# The truncated Coulomb kernel for exchange

## Definitions and result

Consider a closed-shell crystal with cell volume $V$ and mean electron density $n$, in Hartree atomic units. A uniform mesh of $N_k$ wave vectors containing $\mathbf k=0$ makes the density matrix periodic in a supercell of volume $N_kV$. Integrals $\int d^3G/(2\pi)^3$ become sums $(N_kV)^{-1}\sum_{\mathbf G}$ over the reciprocal lattice of the supercell, and the Coulomb kernel $4\pi/G^2$ diverges in the term $G=0$. The truncated kernel at electron separation $s$ is defined by

$$v(s)=\begin{cases}1/s,& s<R_c,\\ 0,& s>R_c,\end{cases}\qquad R_c=\left(\frac{3N_kV}{4\pi}\right)^{1/3}. \tag{1}$$

This choice of radius gives the sphere the volume of one supercell.

Let $P(\mathbf r,\mathbf r')$ be the density matrix of one spin in the infinite crystal. With $\langle\cdots\rangle$ denoting an average over directions, the exchange hole and the exchange energy per electron are

$$h(s)=\frac{2}{nV}\int_V d^3r\,\big\langle|P(\mathbf r,\mathbf r+\mathbf s)|^2\big\rangle,\qquad \varepsilon_x[v]=-\frac12\int h(s)\,v(s)\,d^3s. \tag{2}$$

Idempotency of $P$ gives $\int h\,d^3s=1$. The truncation error is $\Delta=\varepsilon_x[v]-\varepsilon_x[1/s]$, taken at fixed $P$.

With the convention $v(G)=\int v(s)\,e^{-i\mathbf G\cdot\mathbf s}\,d^3s$, we shall show that

$$v(G)=\frac{4\pi\,(1-\cos GR_c)}{G^2},\qquad v(G=0)=2\pi R_c^2. \tag{3}$$

We shall also show that $\Delta$ falls with the exponential factor $e^{-2\kappa R_c}$ in an insulator whose $P$ has decay constant $\kappa$, and as $R_c^{-2}$ in a metal. Below, $j_0(x)=\sin x/x$ and $j_1(x)=\sin x/x^2-\cos x/x$.

## First derivation: integration in real space

### The kernel

The directional average of the plane wave is $j_0(Gs)$, so

$$v(G)=4\pi\int_0^{R_c}s\,j_0(Gs)\,ds=\frac{4\pi}{G}\int_0^{R_c}\sin Gs\,ds=\frac{4\pi(1-\cos GR_c)}{G^2}.$$

At $G=0$ the first integral gives $2\pi R_c^2$, which completes (3). The formerly divergent term now carries the finite weight $2\pi R_c^2/(N_kV)=3/(2R_c)$.

By (2), the error is the interaction with the part of the hole outside the sphere:

$$\Delta=2\pi\int_{R_c}^\infty s\,h(s)\,ds. \tag{4}$$

Since $h\ge0$, the error is non-negative and cannot grow with $R_c$.

### Insulator

Assume $|P(\mathbf r,\mathbf r+\mathbf s)|\le Ce^{-\kappa s}$. Then $h\le Ae^{-2\kappa s}$ with $A=2C^2/n$, and (4) gives

$$\Delta\le\frac{\pi A}{2\kappa^2}\,(1+2\kappa R_c)\,e^{-2\kappa R_c}. \tag{5}$$

The exponent contains $2\kappa$ because exchange is quadratic in $P$. The normalised model hole $h=(\kappa^3/\pi)e^{-2\kappa s}$ attains the bound with $A=\kappa^3/\pi$:

$$\Delta=\frac{\kappa}{2}\,(1+2\kappa R_c)\,e^{-2\kappa R_c}. \tag{6}$$

The same premise controls the separate error made by sampling $P$ on the mesh. With the Bloch functions held fixed, Poisson summation shows that sampling adds the images $\delta P=\sum_{\mathbf L\ne0}P(\mathbf r,\mathbf r+\mathbf s+\mathbf L)$, where $\mathbf L$ runs over supercell translations. Let $L_1$ be the length of the shortest one. The triangle inequality gives

$$|\delta P|\le C\sigma e^{-\kappa(L_1-s)},\qquad \sigma=\sum_{\mathbf L\neq0}e^{-\kappa(L-L_1)},$$

and $\sigma$ does not grow when the supercell is enlarged at fixed shape. Inside the sphere, $|P|^2$ therefore changes by at most $C^2[2\sigma e^{-\kappa L_1}+\sigma^2e^{-2\kappa(L_1-R_c)}]$.

For an $m\times m\times m$ mesh on an fcc lattice, $N_kV=L_1^3/\sqrt2$, so $L_1/R_c=(4\pi\sqrt2/3)^{1/3}$, which is 1.81. This is less than 2, so the second exponential is the larger. Inserting it in (2) bounds the sampling error by

$$|\delta\varepsilon_x|\le\pi A\,\sigma(\sigma+2)\,R_c^2\,e^{-2\kappa(L_1-R_c)}. \tag{7}$$

The sum of the two errors is thus exponentially small too, with the exponent in its bound equal to 1.62 times $-\kappa R_c$.

### Metal

For free electrons with Fermi wave number $k_F$ and density $n=k_F^3/(3\pi^2)$,

$$P(s)=\frac{1}{2\pi^2s}\int_0^{k_F}k\sin ks\,dk=\frac{3n}{2}\,\frac{j_1(x)}{x},\qquad x=k_Fs.$$

At large $s$ this oscillates with an amplitude proportional to $s^{-2}$, so no $\kappa>0$ satisfies the premise of (5). The hole is $h=(9n/2)\,j_1^2(x)/x^2$, and with $X=k_FR_c$ equation (4) becomes

$$\Delta=\frac{3k_F}{\pi}\int_X^\infty\frac{j_1^2(x)}{x}\,dx.$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give $(j_0^2+j_1^2)'=-4j_1^2/x$. The integral is therefore $[j_0^2(X)+j_1^2(X)]/4$, and

$$\Delta=\frac{3k_F}{4\pi}\left[\frac1{X^2}-\frac{\sin2X}{X^3}+\frac{\sin^2X}{X^4}\right]. \tag{8}$$

As $X\to0$ the bracket tends to 1 and the whole interaction is removed, so $\varepsilon_x[1/s]=-3k_F/(4\pi)$. For large $X$,

$$\Delta\simeq\frac{3}{4\pi k_FR_c^2}\propto N_k^{-2/3}. \tag{9}$$

## Second derivation: sources and singularities in reciprocal space

### The kernel

Regard $v$ as the electrostatic potential of a charge distribution $\rho$. Poisson's equation then gives $v(G)=4\pi\rho(G)/G^2$, and Gauss's law identifies $\rho$.

A unit point charge at the origin, surrounded by a shell of charge $-1$ and radius $R_c$, produces $1/s-1/R_c$ inside and zero outside. The missing constant is supplied by two shells with charges $\pm R_c/d$ at radii $R_c\mp d/2$. Their potential vanishes outside, and inside it tends to $1/R_c$ as $d\to0$.

A shell of unit charge and radius $R$ has the transform $j_0(GR)$, so the double layer contributes $-R_c\,\partial j_0(GR_c)/\partial R_c=j_0(GR_c)-\cos GR_c$. The three sources add to

$$\rho(G)=1-j_0(GR_c)+\big[j_0(GR_c)-\cos GR_c\big]=1-\cos GR_c.$$

The total charge $\rho(0)$ vanishes, and $\rho\simeq G^2R_c^2/2$ at small $G$. Both parts of (3) follow.

### The error as a cosine transform

Let $H(G)$ be the Fourier transform of $h$. The truncated kernel differs from $4\pi/G^2$ by $-4\pi\cos(GR_c)/G^2$, so Parseval's theorem gives

$$\Delta=\frac12\int\frac{d^3G}{(2\pi)^3}\,H(G)\,\frac{4\pi\cos GR_c}{G^2}=\frac1\pi\int_0^\infty H(G)\cos GR_c\,dG. \tag{10}$$

We obtain $H$ directly from the Bloch functions $\psi_{\nu\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{\nu\mathbf k}$, normalised over one cell. Insert

$$P(\mathbf r,\mathbf r')=V\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\sum_{\nu\ \rm occ}\psi_{\nu\mathbf k}(\mathbf r)\,\psi^*_{\nu\mathbf k}(\mathbf r')$$

into the transform of (2). Integration over all space fixes the difference of the two wave vectors at $\mathbf G$ and leaves the squared overlaps $|\langle u_{\nu',\mathbf k+\mathbf G}|u_{\nu\mathbf k}\rangle|^2$. Their sum over occupied bands is $\operatorname{Tr}[Q(\mathbf k+\mathbf G)Q(\mathbf k)]$, where $Q(\mathbf k)$ projects on the occupied $u_{\nu\mathbf k}$. This trace is periodic in $\mathbf k$, so we may shift $\mathbf k$ by $-\mathbf G/2$:

$$H(G)=\frac2n\int_{\rm BZ}\frac{d^3k}{(2\pi)^3}\,\Big\langle\operatorname{Tr}\big[Q(\mathbf k+\tfrac12\mathbf G)\,Q(\mathbf k-\tfrac12\mathbf G)\big]\Big\rangle. \tag{11}$$

Thus $H$ is even in $G$, with $H(0)=1$.

### Insulator

Assume that $Q(\mathbf k)$ is analytic for $|\operatorname{Im}\mathbf k|<\kappa$. Each projector in (11) receives half of the imaginary part of $\mathbf G$, so $H$ is analytic for $|\operatorname{Im}G|<2\kappa$. Assume also that in each narrower strip $H$ vanishes uniformly at infinity and is absolutely integrable along horizontal lines.

Extend (10) to the whole real axis, replace the cosine by $e^{iGR_c}$, and move the contour to $G=t+i\eta$. For every $0<\eta<2\kappa$,

$$|\Delta|\le\frac{e^{-\eta R_c}}{2\pi}\int_{-\infty}^\infty|H(t+i\eta)|\,dt. \tag{12}$$

The error therefore falls faster than $e^{-\eta R_c}$ for every $\eta$ below $2\kappa$.

The model hole has $H=16\kappa^4/(G^2+4\kappa^2)^2$, with a double pole at $G=2i\kappa$. Closing the contour in the upper half-plane gives

$$\Delta=i\,\frac{d}{dG}\left[\frac{16\kappa^4e^{iGR_c}}{(G+2i\kappa)^2}\right]_{G=2i\kappa}=\frac\kappa2(1+2\kappa R_c)\,e^{-2\kappa R_c},$$

in agreement with (6).

### Metal

Now $Q$ jumps at a Fermi surface of area $S_F$, counted for one spin. Assume that this surface is smooth and that the Bloch functions vary smoothly with $\mathbf k$, so that the squared overlaps change at order $G^2$. The first-order change of (11) then comes from states displaced out of the occupied region. They fill a volume $\frac12\oint|\mathbf G\cdot\hat{\mathbf e}|\,dS$, where $\hat{\mathbf e}$ is the surface normal. Its directional average is $GS_F/4$, so $H$ has a cusp at the origin, with

$$H'(0^+)=-\frac{S_F}{16\pi^3n}.$$

Assume that $H$ and $H'$ vanish at infinity and that $H''$ is absolutely integrable for $G>0$. Two integrations by parts in (10) give

$$\Delta=-\frac{1}{\pi R_c^2}\left[H'(0^+)+\int_0^\infty H''\cos GR_c\,dG\right].$$

The integral tends to zero by the Riemann–Lebesgue lemma, leaving

$$\Delta\simeq\frac{S_F}{16\pi^4nR_c^2}. \tag{13}$$

For $S_F=4\pi k_F^2$ this is (9).

For free electrons, (11) is the fractional overlap of two Fermi spheres whose centres are a distance $G$ apart:

$$H=1-\frac{3G}{4k_F}+\frac{G^3}{16k_F^3}\quad(0\le G\le2k_F),$$

and zero beyond. Both $H$ and $H'$ vanish at $2k_F$. Repeated integration by parts terminates and yields

$$\pi\Delta=\frac{3}{4k_FR_c^2}-\frac{3\sin2X}{4k_F^2R_c^3}+\frac{3(1-\cos2X)}{8k_F^3R_c^4},$$

which is (8).

## What each route assumes

Both routes take a closed-shell determinant in three dimensions, hold $P$ fixed when the kernel is changed, and adopt the radius (1) as a definition. In both, $\Delta$ refers to the density matrix of the infinite crystal.

The **real-space route** assumes a pointwise exponential bound on $P$ for the insulator. This gives the explicit prefactor in (5) and, for fixed Bloch functions on an fcc mesh, the sampling bound (7). For the metal it assumes free electrons.

The **reciprocal-space route** assumes for the insulator that $Q$ is analytic in a strip, and that $H$ decays enough for the contour to be moved. Apart from Bloch phases, the blocks of $P$ between cells are the Fourier coefficients of $Q$. By the Paley–Wiener theorem, the half-width of the widest strip is therefore the decay constant of these blocks, which links the two meanings of $\kappa$. For the metal the route assumes a smooth Fermi surface, smooth Bloch functions and the stated conditions on $H$ and its derivatives. The surface need not be a sphere.

## A free-electron model of fcc aluminium

Represent aluminium by an fcc lattice with an assumed cubic lattice parameter $a$ of 4.0 Å and an assumed $Z$ = 3 free electrons per primitive cell, of volume $V=a^3/4$. The model has $k_F$ = 1.77 Å$^{-1}$ and an exchange energy of magnitude 6.09 eV per electron. Since $X=(9\pi ZN_k/4)^{1/3}$, its relative truncation error is independent of $a$.

For comparison, take the model hole of (6) on the same lattice, with an assumed $\kappa$ of 0.8 Å$^{-1}$. The table gives the truncation errors per electron of the two models for $N_k=m^3$.

| $m$ | $R_c$ (Å) | Metal, (8) (meV) | Metal, (9) (meV) | Insulator, (6) (meV) |
|---|---|---|---|---|
| 2 | 3.13 | 237 | 199 | 232 |
| 4 | 6.25 | 50.7 | 49.7 | 2.87 |
| 8 | 12.5 | 12.2 | 12.4 | 2.47 × 10⁻⁴ |
| 16 | 25.0 | 3.06 | 3.10 | 9.86 × 10⁻¹³ |

The insulator's truncation error drops below 1 meV at $m=5$, whereas the metal's does so at $m$ = 29. By (9), each further reduction of the metal's error by a factor of four costs asymptotically eight times as many $\mathbf k$ points.

The mesh size $m$ is treated as continuous in the figure, which shows the truncation errors of both models on logarithmic axes for $a$ = 4.0 Å, $Z$ = 3 and $\kappa$ = 0.8 Å$^{-1}$. The metal's error (8) oscillates with shrinking amplitude about its asymptote (9), a straight line of slope $-2$. The insulator's error (6) is nearly the same as the metal's at $m=2$, but then falls ever more steeply and crosses the tolerance of 1 meV between $m=4$ and $m=5$.

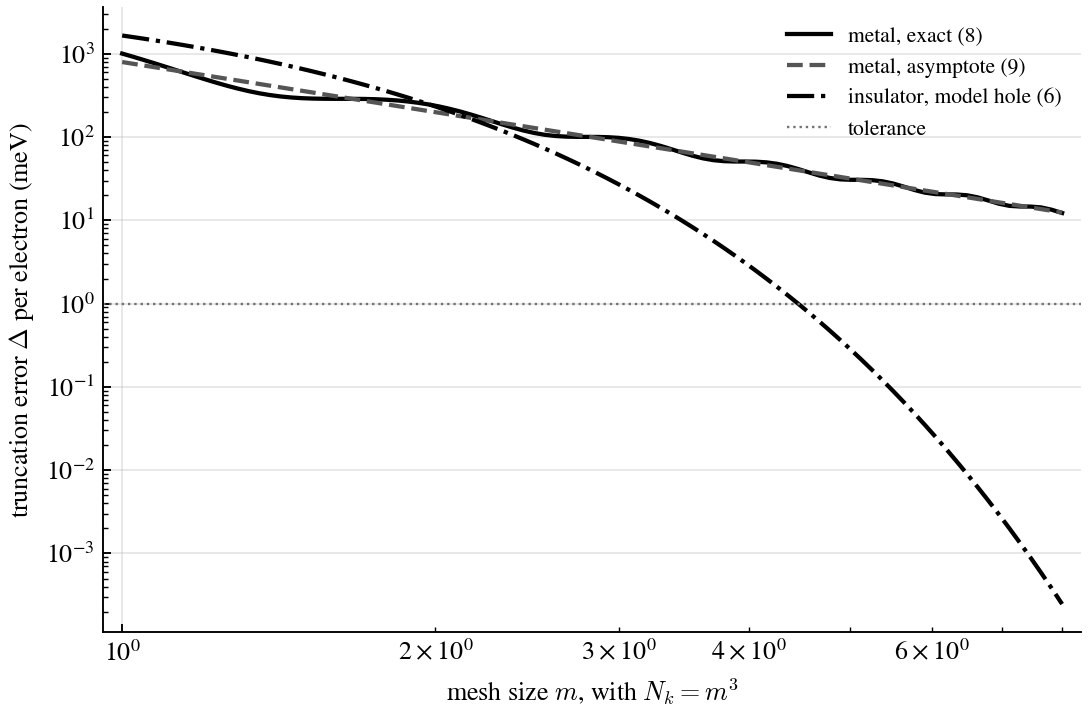

